# Effective migration barrier for O₂ in a disordered silica network

## Problem

O₂ permeates a model silica network at 700 °C, or 973.15 K, with 0 °C at 273.15 K. The molecules hop between cavities on a simple cubic array, so each cavity has an assumed coordination $z=$ 6. A link with saddle energy $E$ has the conductance

$$g=g_0\,e^{-E/k_BT}.$$

The saddle energies are independent and uniformly distributed from $E_1$ to $E_1+W$. The assumed model parameters are $E_1=$ 0.6 eV, $W=$ 1.2 eV and $g_0=$ 10¹³ s⁻¹, with $g_0$ independent of temperature. All energies share one zero.

Use effective-medium theory to find

1. the network conductance $g_m$ and the effective barrier defined by $g_m=g_0e^{-E_{\rm eff}/k_BT}$;
2. the Arrhenius slope $E_A=-\,d\ln g_m/d\beta$, with $\beta=1/k_BT$;
3. the departure of both energies from $E_1+(2/z)W$, also for assumed widths of 0.1, 0.4 and 2.4 eV;
4. the saddle energies that control permeation.

## Solution, with comments on each step

### 1. Why the saddle energy enters, and not the height above the cavity

> $J_{ij}=g_{ij}(\lambda_i-\lambda_j)$

Let cavity $i$ have energy $\varepsilon_i$ and a mean occupancy $n_i\ll1$, so that blocking by other molecules is left out. Define its activity by $\lambda_i=n_ie^{\varepsilon_i/k_BT}$. The hop rate from $i$ to $j$ is $g_0e^{-(E_{ij}-\varepsilon_i)/k_BT}$. Multiplication by $n_i$ gives the forward current $\lambda_i g_0e^{-E_{ij}/k_BT}$, from which $\varepsilon_i$ has cancelled. Subtracting the reverse current gives the quoted line.

Since $\lambda$ is dimensionless, $g$ has the unit s⁻¹. In the steady state the currents at each inner cavity sum to zero. The network therefore obeys the equations of a resistor network, with $\lambda$ in the place of voltage.

For a film of thickness $L$ and cavity spacing $d$, each link along the flow carries $g_m\Delta\lambda\,d/L$, and there are $1/d^2$ such links per area. The flux is

$$J=\frac{g_m\,\Delta\lambda}{dL}.$$

At fixed $\Delta\lambda$, $d$ and $L$, permeation is proportional to $g_m$.

### 2. Where the factor $z/2$ comes from

> The conductance between neighbours in a uniform network is $zg_m/2$.

Take a periodic lattice of $N$ sites in which the links at each site are equivalent by symmetry. Inject a current $I$ at site A and withdraw $I/N$ at every site. Each link at A then carries $I(1-1/N)/z$ outward.

Next, withdraw $I$ at a neighbour B and inject $I/N$ at every site. The link AB again carries $I(1-1/N)/z$ from A to B. In the sum of the two cases the uniform currents cancel, and the link carries $2I(1-1/N)/z$. For $N\to\infty$ the drop across it is $2I/(zg_m)$, which proves the quoted line.

This conductance includes the link AB itself. The rest of the network contributes

$$\frac{z}{2}g_m-g_m=a\,g_m,\qquad a=\frac z2-1 .$$

### 3. What is made self-consistent

> $\left\langle\dfrac{g_m-g}{g+a\,g_m}\right\rangle=0$

Replace one link of the uniform medium by a link of conductance $g$. Let $V_m$ be the drop in $\lambda$ before the replacement and $V_m+V_0$ the drop after it. The rest of the network delivered $g_mV_m$ to the link, and now delivers $a g_mV_0$ less. Current conservation gives

$$g(V_m+V_0)=g_mV_m-a g_mV_0,\qquad V_0=V_m\frac{g_m-g}{g+a g_m}.$$

The premise of effective-medium theory is that $V_0$ averages to zero over the distribution of links. This fixes $g_m$.

Because $(g_m-g)/(g+ag_m)=(1+a)g_m/(g+ag_m)-1$, the condition is equivalent to

$$\left\langle\frac{g_m}{g+a g_m}\right\rangle=\frac1{1+a}=\frac2z\equiv p .$$

### 4. The average in closed form

> $e^{y}=a\,\dfrac{e^{pw}-1}{1-e^{-qw}}$

Set $u=(E-E_1)/k_BT$, $w=W/k_BT$, $y=(E_{\rm eff}-E_1)/k_BT$ and $q=1-p$. Then $g/g_m=e^{y-u}$, and the condition becomes

$$p=\frac1w\int_0^w\frac{du}{a+e^{y-u}}
=\frac1{aw}\ln\frac{a e^{w}+e^{y}}{a+e^{y}} .$$

Since $ap=q$, exponentiation gives $ae^w+e^y=(a+e^y)e^{qw}$. Solving for $e^y$ and dividing numerator and denominator by $e^{qw}$ gives the quoted line. Hence, for $z>2$ and $W>0$,

$$E_{\rm eff}=E_1+k_BT\ln\!\left[a\,\frac{e^{pw}-1}{1-e^{-qw}}\right].$$

**Numbers.** Here $a=2$, $p=1/3$ and $q=2/3$. The thermal energy is $k_BT=$ 0.08386 eV, so $w=$ 14.3. The formula gives $y=$ 5.45, and therefore

$$E_{\rm eff}=1.057\ \text{eV},\qquad g_m=3.34 × 10⁷\ \text{s}^{-1}.$$

### 5. Two quantities called the effective barrier

> $E_A=E_1+W\left[\dfrac{p}{1-e^{-pw}}-\dfrac{q}{e^{qw}-1}\right]$

$E_{\rm eff}$ is found from one conductance at one temperature, with the prefactor held at $g_0$. The slope $E_A$ comes from the change of $g_m$ with temperature. Write $\ln g_m=\ln g_0-\beta E_1-y(\beta W)$. Differentiation gives $E_A=E_1+W\,dy/dw$, and the derivative of the closed form gives the quoted line.

At 700 °C the result is $E_A=$ 1.003 eV. It differs from $E_{\rm eff}$ because $E_{\rm eff}$ depends on temperature.

### 6. What "tends to" means in the wide limit

> $g_m\to\dfrac{g_0}{a}\,e^{-(E_1+pW)/k_BT}$

For $pw\gg1$ and $qw\gg1$ the closed form reduces to $e^y\to ae^{pw}$. Consequently

$$E_{\rm eff}\to E_1+\frac2zW+k_BT\ln\!\left(\frac z2-1\right).$$

At fixed temperature the last term stays finite as $W$ grows. The ratio $(E_{\rm eff}-E_1)/W$ tends to $2/z$, but the difference $E_{\rm eff}-E_1-(2/z)W$ tends to $k_BT\ln a$. For $z=6$ this is 58.1 meV. It belongs to the prefactor, which is $g_0/2$ in the limit.

The slope has no such offset:

$$E_A-E_1-pW=W\left[\frac p{e^{pw}-1}-\frac q{e^{qw}-1}\right]\to0 .$$

The table tests both limits at 700 °C. The energy differences are $\Delta_{\rm eff}=E_{\rm eff}-E_1-pW$ and $\Delta_A=E_A-E_1-pW$.

| $W$ (eV) | $W/k_BT$ | $\Delta_{\rm eff}$ (meV) | $\Delta_A$ (meV) |
|---:|---:|---:|---:|
| 0.1 | 1.19 | 15.0 | 13.4 |
| 0.4 | 4.77 | 42.6 | 22.6 |
| 1.2 | 14.3 | 57.4 | 3.36 |
| 2.4 | 28.6 | 58.1 | 0.0575 |

At the largest width, $\Delta_{\rm eff}$ agrees with $k_BT\ln 2$ to within one part in a thousand.

$W$ is varied in the figure, which shows $\Delta_{\rm eff}$ and $\Delta_A$ at fixed temperature, 700 °C, and fixed coordination, $z=$ 6. With increasing width, $\Delta_{\rm eff}$ rises and levels off at $k_BT\ln a$, whereas $\Delta_A$ passes through a maximum and returns to zero.

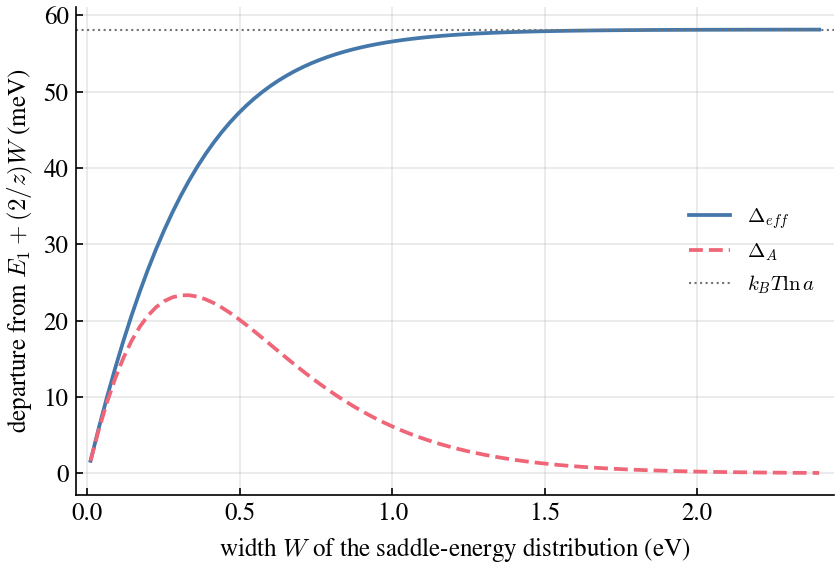

### 7. Why the condition involves two exponentials

> Together, $(2/z)W\gg k_BT$ and $(1-2/z)W\gg k_BT$ suffice for the wide-limit form.

The second condition matters when $z$ is close to 2. Let $z\to2$ at fixed $w$. Then $a\to0$ and $q\to0$ with $a/q\to1$, so

$$e^y\to\frac{e^w-1}{w}.$$

This is the mean of $e^u$, the relative resistance of a link. It is the result for links in series, and it differs from the wide-limit form $ae^{pw}$.

### 8. Which links set the conductance

> $\delta\ln g_m=\dfrac{\langle\omega\,\delta\ln g\rangle}{\langle\omega\rangle},\qquad \omega=\dfrac{r}{(r+a)^2},\quad r=\dfrac g{g_m}$

The self-consistency condition can be written $\langle(r-1)/(r+a)\rangle=0$. Change each $\ln g$ by a small amount $\delta\ln g$. Then $\delta r=r(\delta\ln g-\delta\ln g_m)$, while the derivative of $(r-1)/(r+a)$ is $(1+a)/(r+a)^2$. Setting the change of the average to zero gives the quoted line. The weight $\omega$ thus measures the influence of a link on permeation.

Define $E_*=E_{\rm eff}-k_BT\ln a$ and $x=(E-E_*)/k_BT$. Then $r=ae^{-x}$ and

$$\omega=\frac1{4a\cosh^2(x/2)} .$$

The weight peaks at $E_*$, which tends to $E_1+(2/z)W$ in the wide limit. In this problem $E_*=$ 0.9993 eV.

Now count the links within $3k_BT$ of $E_*$. With $u_*=(E_*-E_1)/k_BT$, integration of $\omega$ gives their share of the total weight,

$$S=\frac{2\tanh(3/2)}{\tanh(u_*/2)+\tanh[(w-u_*)/2]} .$$

They carry 91.3 percent of the weight but make up 41.9 percent of the links. As $w\to\infty$, $S$ tends to $\tanh(3/2)$, while the fraction of links, $6/w$, tends to zero.

The slope has the same origin. Inserting $\delta\ln g=-E\,\delta\beta$ gives $E_A=\langle\omega E\rangle/\langle\omega\rangle$, the mean saddle energy weighted by influence.

### 9. Why these links are called critical

> A fraction $2/z$ of the links lies below $E_1+(2/z)W$.

Consider a network in which a fraction $f$ of the links has conductance $g$ and the others have none. For $f>p$ the self-consistency condition gives

$$g_m=g\,\frac{f-p}{1-p}.$$

The conductance vanishes as $f$ falls to $p=2/z$, the percolation threshold of this theory. If links are admitted in order of rising saddle energy, the threshold is reached at $E_1+pW$. The weight in comment 8 peaks at this energy in the wide limit.

### 10. The mean and the highest barrier

> The mean is $E_1+W/2$, and the highest barrier is $E_1+W$.

Here they are 1.20 eV and 1.80 eV. Inserted as a single barrier with prefactor $g_0$, the mean underestimates $g_m$ by a factor of 5.48, and the highest barrier by a factor of 7010.

The value $z=4$ cannot separate the critical barrier from the mean. There $a=1$ and $p=q=1/2$, so the closed form gives $e^y=e^{w/2}$ for every width, and $E_{\rm eff}=E_1+W/2$.

## Result

For the model network at 700 °C:

- The conductance is $g_m=$ 3.34 × 10⁷ s⁻¹, with $E_{\rm eff}=$ 1.057 eV.
- The Arrhenius slope is $E_A=$ 1.003 eV, against the wide-limit value $E_1+(2/z)W=$ 1.000 eV.
- The influence on permeation is greatest for links at $E_*=$ 0.9993 eV.